\section*{Photoemission band offsets with a field in the insulator}

\subsection*{Model and conventions}

A planar insulating overlayer occupies $0\le z\le t$. The depth $z$ is counted from the outer surface, so the interface with the semiconductor lies at $z=t$. The elementary charge is $q>0$ and the electrostatic potential is $\phi(z)$. The field $F=-d\phi/dz$ is positive when it points from the surface towards the semiconductor. Electron energies $E$ increase upwards. The binding energy of a core level is $B=E_F-E_{\mathrm{core}}$, where $E_F$ is the Fermi level of the spectrometer, to which the semiconductor is connected.

The results hold under five premises.
\begin{enumerate}
\item Each layer is laterally uniform and carries a uniform field that stays constant during the measurement.
\item Within each material, core levels and band edges follow the electrostatic energy $-q\phi(z)$ rigidly, so their separations do not depend on depth.
\item The emitting atoms are distributed uniformly through their layer and are illuminated uniformly.
\item Photoelectrons travel in straight lines and cross a path of length $L$ without energy loss with probability $e^{-L/\lambda}$. The escape length $\lambda$ is a constant for a given line and material. Emission is along the surface normal unless an angle is stated.
\item Every depth emits the same line shape, of finite variance, centred on the local binding energy. The position of a measured line means the centroid of its background-free intensity.
\end{enumerate}

\subsection*{Problem 1. Binding energy as a function of depth}

A core level of the overlayer has binding energy $B_i$ at the interface. Find the binding energy recorded for an atom at depth $z$.

\paragraph{Solution.}
Integrating the uniform field from the interface to the depth $z$ gives
\begin{equation}
\phi(z)-\phi(t)=F\,(t-z).
\end{equation}
By premise 2 the core level lies at $E_{\mathrm{core}}(z)=E_{\mathrm{core}}(t)-qF(t-z)$. A photon of energy $\hbar\omega$ produces an electron of total energy $E_{\mathrm{core}}(z)+\hbar\omega$. A static field conserves this total on a loss-free path, so the spectrometer records the binding energy belonging to the depth of emission:
\begin{equation}
B(z)=B_i+qF\,(t-z).
\label{eq:local}
\end{equation}
For $F>0$ the surface is at a higher potential than the interface, and atoms near the surface appear at higher binding energy. The local values span an interval of width $q|F|t$, with $B_i$ at one end of it.

\subsection*{Problem 2. The centroid of the overlayer line}

Find the mean depth of the detected electrons, and from it the displacement of the measured centroid from $B_i$.

\paragraph{Solution.}
By premises 3 and 4, a slice at depth $z$ contributes in proportion to $e^{-z/\lambda}\,dz$. Normalised over the layer, the weight is
\begin{equation}
w(z)=\frac{e^{-z/\lambda}}{\lambda\,(1-e^{-t/\lambda})},\qquad 0\le z\le t .
\label{eq:weight}
\end{equation}
Let $g$ be the line shape of one slice, with unit area, zero mean and variance $s_0^2$. The measured spectrum is the weighted sum of displaced copies of $g$:
\begin{equation}
I(B)=\int_0^t w(z)\,g\bigl(B-B(z)\bigr)\,dz .
\label{eq:spectrum}
\end{equation}
Multiply by $B$ and integrate over $B$ first. Each copy contributes its own centre $B(z)$, so the centroid is
\begin{equation}
\bar B=\int_0^t w(z)\,B(z)\,dz=B_i+qF\,(t-m),
\end{equation}
where $m=\int_0^t z\,w(z)\,dz$ is the mean depth of emission. The shape of $g$ has dropped out. Integration by parts gives
\begin{equation}
\int_0^t z\,e^{-z/\lambda}\,dz=\lambda^2-\lambda(\lambda+t)\,e^{-t/\lambda},
\end{equation}
and division by the denominator of Eq.~\eqref{eq:weight} yields
\begin{equation}
m(t,\lambda)=\lambda-\frac{t}{e^{t/\lambda}-1}.
\label{eq:depth}
\end{equation}
The mean distance of the emitters from the interface is $\ell=t-m$. The displacement $\delta=\bar B-B_i$ of the overlayer centroid is therefore
\begin{equation}
\delta=qF\,\ell(t,\lambda)=qF\left[t-\lambda+\frac{t}{e^{t/\lambda}-1}\right].
\label{eq:shift}
\end{equation}
Since $\ell$ is a mean of positive distances, $\delta$ has the sign of $F$, and its magnitude is $q|F|\ell$.

\subsection*{Problem 3. Limits, bounds and line width}

Find $\delta$ for thin and for thick overlayers. Show that its magnitude lies between $q|F|t/2$ and $q|F|t$, and find how much the field broadens the line.

\paragraph{Solution.}
With $u=t/\lambda$, the displacement as a fraction of the full energy drop $qFt$ is
\begin{equation}
\frac{\delta}{qFt}=\frac{\ell}{t}=1-\frac1u+\frac{1}{e^u-1}.
\label{eq:fraction}
\end{equation}
For small $u$, insert the expansion $1/(e^u-1)=1/u-1/2+u/12-u^3/720+\dots$ The terms in $1/u$ cancel, leaving
\begin{equation}
\delta=qFt\left[\frac12+\frac{u}{12}-\frac{u^3}{720}+\dots\right].
\label{eq:thin}
\end{equation}
Thus $\delta\to qFt/2$ for $t\ll\lambda$: all depths carry equal weight, and the centroid reports the middle of the film. For $t\gg\lambda$ the last term of Eq.~\eqref{eq:shift} decays exponentially and $\delta$ approaches $qF(t-\lambda)$. The centroid then reports the plane one escape length below the surface. The table compares Eq.~\eqref{eq:fraction} with the first two terms of Eq.~\eqref{eq:thin}.

\begin{center}
\begin{tabular}{ccc}
\hline
$u=t/\lambda$ & $\ell/t$ & $1/2+u/12$ \\
\hline
$1/10$ & 0.508 & 0.508 \\
$1/2$ & 0.541 & 0.542 \\
$1$ & 0.582 & 0.583 \\
$2$ & 0.657 & 0.667 \\
$5$ & 0.807 & 0.917 \\
\hline
\end{tabular}
\end{center}

To obtain the bounds, put $k=1/\lambda$ and write $m$ as the ratio of $\int_0^t z\,e^{-kz}dz$ to $\int_0^t e^{-kz}dz$. Differentiating this ratio at fixed $t$ gives $\partial m/\partial k=-v$, where $v=\int_0^t (z-m)^2w\,dz$ is the variance of the emission depth. Differentiating Eq.~\eqref{eq:depth} then evaluates it:
\begin{equation}
\frac{\partial\ell}{\partial k}=v=\lambda^2-\frac{t^2}{4\sinh^2(t/2\lambda)} .
\label{eq:variance}
\end{equation}
The variance of a distribution of nonzero width is positive, so $\ell$ rises monotonically with $k$. It runs from $t/2$ at $k\to0$ to $t$ at $k\to\infty$. For a nonzero field it follows that
\begin{equation}
\tfrac12\,q|F|t<|\delta|<q|F|t .
\label{eq:bounds}
\end{equation}
A longer escape length reduces the displacement, but cannot bring it below half the energy drop across the film.

In Eq.~\eqref{eq:spectrum}, the deviation of a recorded energy from $\bar B$ is the sum of the deviation within $g$ and the term $-qF(z-m)$. The cross term averages to zero because $g$ has zero mean. The variance of the measured line is therefore
\begin{equation}
s^2=s_0^2+q^2F^2v .
\label{eq:width}
\end{equation}
The width is even in $F$, so it does not reveal the sign of the correction.

\subsection*{Problem 4. The error in the band offset}

The semiconductor is a barrier layer of thickness $b$ with uniform field $F_s$, under the same sign convention. Its core line has escape length $\lambda_s$ and belongs to an element absent from the other layers. For each material the separation $K=E_v-E_{\mathrm{core}}$ between valence edge and core level is known, free of field effects. Find the error made by computing the band offsets from the two measured centroids.

\paragraph{Solution.}
Define the valence offset at the interface as $\Delta E_v=E_v^{s}(t)-E_v^{\mathrm{ox}}(t)$, where $s$ labels the semiconductor and ox the overlayer. It is positive when the insulator is a barrier for holes. In each material $E_v=E_F-B+K$, so
\begin{equation}
\Delta E_v=(B_i-B_{s,i})+K_s-K_{\mathrm{ox}},
\label{eq:offset}
\end{equation}
where $B_{s,i}$ is the binding energy of the semiconductor level at the interface. Both binding energies refer to the same plane, which makes the electrostatic potential cancel.

Inside the barrier the local binding energy is $B_{s,i}-qF_s(z-t)$. The overlayer attenuates electrons from every depth of the barrier by the same factor, which cancels on normalisation. Equation~\eqref{eq:depth} therefore applies with $b$ and $\lambda_s$, and the semiconductor centroid is
\begin{equation}
\bar B_s=B_{s,i}-qF_s\,m_s,\qquad m_s=\lambda_s-\frac{b}{e^{b/\lambda_s}-1}.
\label{eq:semi}
\end{equation}
Putting the centroids in place of the interface values in Eq.~\eqref{eq:offset} produces an apparent offset,
\begin{equation}
\Delta E_v^{\mathrm{app}}=(\bar B-\bar B_s)+K_s-K_{\mathrm{ox}}=\Delta E_v+qF\ell+qF_s m_s .
\label{eq:apparent}
\end{equation}
Fields of equal sign give errors that add, because the two lines sample opposite sides of the interface. The apparent offset depends on thicknesses, fields and escape lengths even when $\Delta E_v$ is fixed. Both field terms must be subtracted before the result is quoted as a band offset.

The conduction offset $\Delta E_c=E_c^{\mathrm{ox}}(t)-E_c^{s}(t)$ follows from the band gaps:
\begin{equation}
\Delta E_c=E_g^{\mathrm{ox}}-E_g^{s}-\Delta E_v .
\label{eq:conduction}
\end{equation}
For given gaps it inherits an error of equal magnitude and opposite sign.

Gauss's law links the two fields. With relative permittivities $\varepsilon_{\mathrm{ox}}$ and $\varepsilon_s$,
\begin{equation}
\varepsilon_0\,(\varepsilon_sF_s-\varepsilon_{\mathrm{ox}}F)=\sigma .
\label{eq:gauss}
\end{equation}
Here $\sigma$ is the net sheet charge at the interface. It comprises the bound charge from spontaneous and piezoelectric polarisation, fixed charge, and charge held in interface states.

\subsection*{Problem 5. Removing the displacement when the field is unknown}

The overlayer centroid is measured at normal emission, giving $\bar B_0$, and at an angle $\theta$ from the normal, giving $\bar B_\theta$. The field is the same in both measurements, and $t$ and $\lambda$ are known. Find $F$ and $B_i$. Find the uncertainty of $B_i$ if each centroid has an independent standard error $\eta$.

\paragraph{Solution.}
The straight path from depth $z$ has length $z/\cos\theta$, so $\lambda\cos\theta$ replaces $\lambda$ in the weight. Write $\ell_0=\ell(t,\lambda)$ and $\ell_\theta=\ell(t,\lambda\cos\theta)$. Subtracting Eq.~\eqref{eq:shift} for the two directions eliminates $B_i$:
\begin{equation}
F=\frac{\bar B_\theta-\bar B_0}{q\,(\ell_\theta-\ell_0)} .
\label{eq:field}
\end{equation}
Tilting shortens the effective escape length, so $\ell_\theta>\ell_0$ by Eq.~\eqref{eq:variance}. A centroid that moves to higher binding energy on tilting therefore means $F>0$. Substituting this field into $B_i=\bar B_0-qF\ell_0$ gives
\begin{equation}
B_i=(1+G)\,\bar B_0-G\,\bar B_\theta,\qquad G=\frac{\ell_0}{\ell_\theta-\ell_0}.
\label{eq:extrapolate}
\end{equation}
Independent errors add in quadrature, so the standard error of $B_i$ is
\begin{equation}
\eta_i=\eta\,\sqrt{(1+G)^2+G^2}.
\label{eq:noise}
\end{equation}

\subsection*{Problem 6. HfO$_2$ on AlGaN}

A model gate stack has 3 nm of HfO$_2$ on an AlGaN barrier over GaN. The oxide field is 2 MV/cm, directed towards the AlGaN. A hafnium line represents the oxide and an aluminium line the barrier. Uncorrected centroids give an apparent valence offset of 1.2 eV, a made-up reading for this exercise.

The following parameters are assumed, and the results are those of the model. The escape lengths are 2 nm in the oxide and 2.5 nm in the barrier, which is 20 nm thick. The relative permittivities are 20 for the oxide and 9 for the barrier. The net interface charge is negative, $\sigma=-qN$, with $N$ equal to 2.0 × 10¹³ cm$^{-2}$. The hafnium line of one slice is Gaussian with a standard deviation $s_0$ of 0.4 eV, and each centroid has a standard error of 10 meV.

(a) Find the displacement and width of the hafnium line. (b) Evaluate the two-angle method for $\theta=\pi/3$. (c) Correct the band offsets.

\paragraph{Solution.}
(a) The energy drop $qFt$ across the oxide is 0.600 eV, and $u$ is 1.5. By Eq.~\eqref{eq:depth} the mean emission depth is 1.14 nm, so the mean distance $\ell$ from the interface is 1.86 nm. Equation~\eqref{eq:shift} places the hafnium centroid 0.372 eV above its interface binding energy, within the bounds of Eq.~\eqref{eq:bounds}.

The thin-film limit $qFt/2$ gives 0.300 eV, which is too small by 0.072 eV. Keeping the term $u/12$ in Eq.~\eqref{eq:thin} gives 0.375 eV, within one per cent of the full expression.

The plot below shows $\delta$ against the oxide thickness at fixed $F$ of 2 MV/cm and $\lambda$ of 2 nm, together with its approximations and bounds. The displacement starts along the lower bound $qFt/2$ and approaches the line $qF(t-\lambda)$, which lies 0.400 eV below the upper bound $qFt$. The 3 nm oxide falls between the two limits, where neither is accurate, whereas the two-term expansion follows the full result closely up to about $t=2\lambda$.

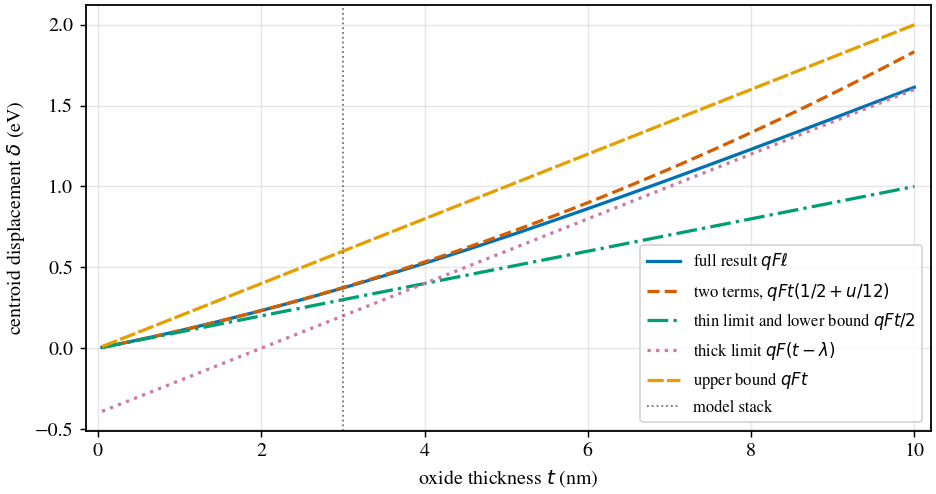

The field contributes $q|F|\sqrt v$, or 0.164 eV, to the width. By Eq.~\eqref{eq:width} the standard deviation rises from 0.4 eV to 0.432 eV. The line thus widens by less than a tenth while it moves by more than nine tenths of $s_0$.

(b) At $\theta=\pi/3$ the effective escape length is halved, and $\ell_\theta$ is 2.16 nm. Tilting moves the centroid to higher binding energy by 59 meV. The factor $G$ is 6.30, so Eq.~\eqref{eq:noise} turns the error of 10 meV per centroid into 96 meV for $B_i$. This uncertainty is less than a third of the displacement that the method removes.

(c) Equation~\eqref{eq:gauss} gives the barrier field
\begin{equation}
F_s=\frac{\varepsilon_0\varepsilon_{\mathrm{ox}}F-qN}{\varepsilon_0\varepsilon_s},
\end{equation}
which is 0.423 MV/cm, in the same direction as the oxide field. With $m_s$ equal to 2.49 nm, the aluminium centroid lies 0.106 eV below its interface binding energy. At fixed oxide field this term changes with interface charge at the rate $qm_s/(\varepsilon_0\varepsilon_s)$. Removing 1.0 × 10¹² electrons per cm$^2$ from interface states would raise it by 0.050 eV.

Equation~\eqref{eq:apparent} now gives the offset at the interface.

\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Energy (eV) \\
\hline
Apparent valence offset & 1.200 \\
Oxide term $qF\ell$, subtracted & 0.372 \\
Barrier term $qF_sm_s$, subtracted & 0.106 \\
Corrected valence offset $\Delta E_v$ & 0.722 \\
\hline
\end{tabular}
\end{center}

Without the correction, the valence offset of the model stack is overstated by 0.478 eV and, by Eq.~\eqref{eq:conduction}, its conduction offset is understated by the same amount. The field in the 3 nm oxide accounts for 0.372 eV of this error.